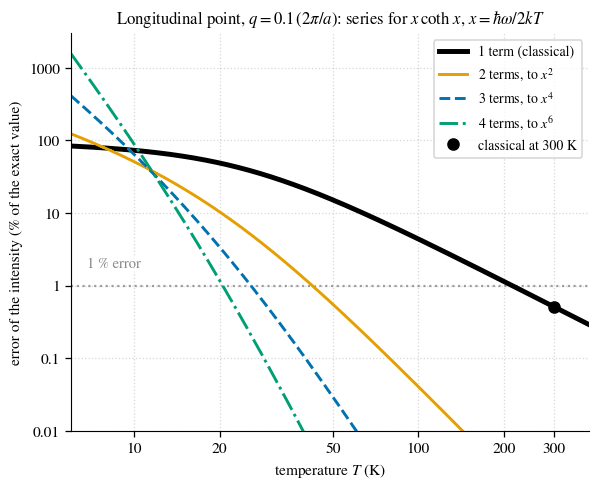

Silicon, X-ray diffuse scattering near the 400 reflection, from a longitudinal sound wave with $\hbar\omega=6.43$ meV. In the harmonic model, quantum statistics multiply the classical intensity by $x\coth x$, with $x=\hbar\omega/2kT$. I wanted to know how many terms of

$$x\coth x = 1+\frac{x^2}{3}-\frac{x^4}{45}+\dots$$

are worth keeping.

What catches my eye is the knot on the left, where the three coloured curves run through almost the same spot. To its right, the longer the series, the smaller the error. To its left, the coloured curves come out in reverse order: two terms beat three, and three beat four. At 6 K the four-term series is off by more than 1000%, far worse than the plain classical formula.

Could this be the edge of convergence? $\coth x=\cosh x/\sinh x$ blows up where $\sinh x=0$. At $x=0$ the prefactor $x$ cures that; the next zeros are at $x=\pm i\pi$. They are off the real axis, so the exact intensity stays smooth, but they limit the series to $|x|<\pi$. In temperature:

$$x=\frac{6.43}{2\times0.08617\,T}=\frac{37.3\ \text{K}}{T},\qquad T_{\min}=\frac{37.3\ \text{K}}{\pi}=11.9\ \text{K}.$$

Dropped onto the temperature axis, that lands just to the right of the knot. The pairwise crossings also creep towards it as the series gets longer. So the explanation holds: colder than this, piling on terms eventually drives the sum away from the exact value.

Now the useful end. The classical formula misses about $x^2/3$. Allowing 1% gives $x=0.173$, so $T\approx215$ K, which is where the black curve meets the dotted line.

For this wave, then, at 1% tolerance:

- **above about 215 K:** the classical formula;
- **down to a little above 40 K:** add $x^2/3$;
- **colder:** use $x\coth x$ itself. The blue and teal curves show how little further two more terms would reach.

For another wave, these temperatures scale with $\hbar\omega$. Rule to keep: classical is good to 1% once $kT$ exceeds about $3\hbar\omega$. This covers the quantum correction only, with the phonon energy held fixed.